# Same-spin electrons near a reference electron in argon: values read from the plot

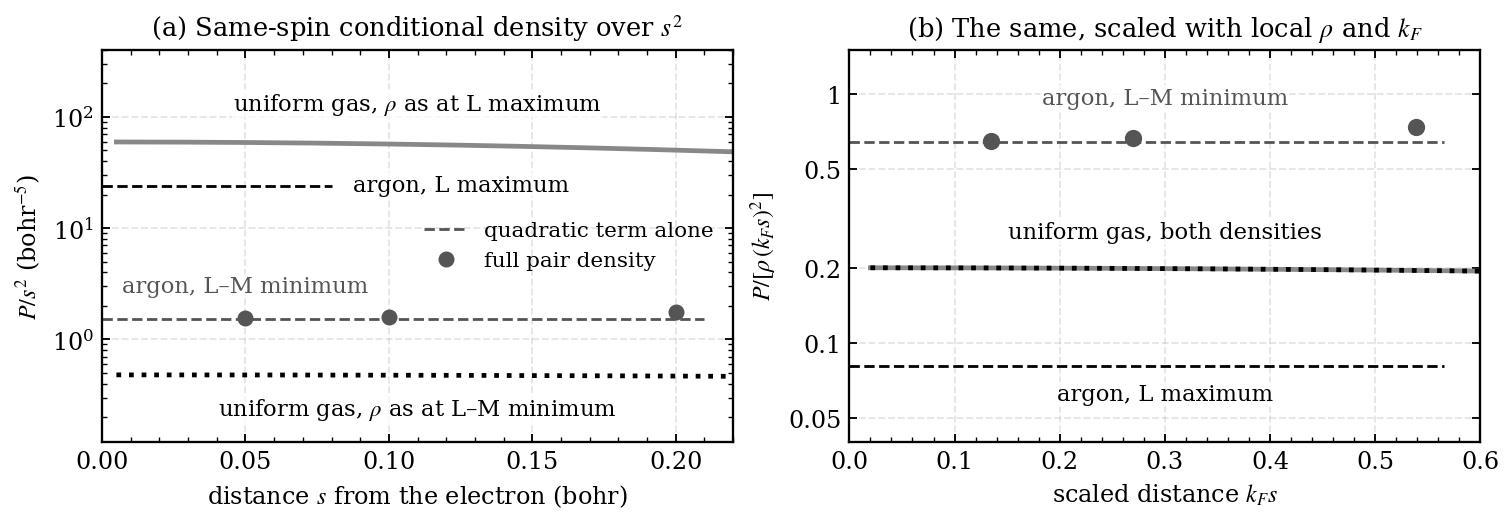

Fix one electron at a point in the atom. $P$ is the density of other electrons of the same spin at distance $s$ from it, averaged over direction. It starts as $s^2$, so $P/s^2$ tends to a constant. The argon values come from a Hartree–Fock calculation, which leaves out electron correlation. The two points are a maximum (in the L shell) and a minimum (between L and M) of the electron localization function, ELF. Each is paired with a uniform gas of the same one-spin density $\rho$, with $k_F=(6\pi^2\rho)^{1/3}$.

Heights at the left end of each line, good to about 5%:

| Line | (a) $P/s^2$ (bohr⁻⁵) | (b) scaled |
|---|---:|---:|
| Gas, $\rho$ as at L maximum | 60 | 0.20 |
| Argon, L maximum | 24 | 0.08 |
| Argon, L–M minimum | 1.5 | 0.64 |
| Gas, $\rho$ as at L–M minimum | 0.48 | 0.20 |

**The argon lines change order, but neither moves relative to its own gas.** At the L maximum, argon over gas is $24/60=0.40$ in (a) and $0.08/0.20=0.40$ in (b). At the L–M minimum the ratios are 3.1 and 3.2, equal within reading error. The scaling only brings the two gases together. They start a factor $60/0.48=125$ apart, while the argon lines differ by only $24/1.5=16$. Removing the 125 overturns the 16 and leaves a factor of about 8 the other way, as (b) shows.

**The gas lines contain the density ratio.** Their starting height is proportional to $\rho k_F^2$, hence to $\rho^{5/3}$. The densities at the two points therefore differ by $125^{3/5}\approx18$, though no density is plotted.

**"Localized" is a relative verdict.** With $\chi$ the argon-to-gas ratio, $\mathrm{ELF}=1/(1+\chi^2)$. This gives 0.86 at the L maximum and 0.09 at the L–M minimum. Yet at the same very small $s$, a second electron of equal spin is 16 times denser at the L maximum. High ELF means that it is scarcer than in a gas of that density, not that it is scarce.

**The ratio belongs to the limit $s\to0$.** In (b), the last dot, from the full pair density, stands near 0.74, about 16% above its dashed line, while the gas curve has sagged slightly to 0.195. Their ratio there is 3.8 instead of 3.2. The L maximum has no dots, so its flat dashed line shows the quadratic term but not how far that term can be trusted.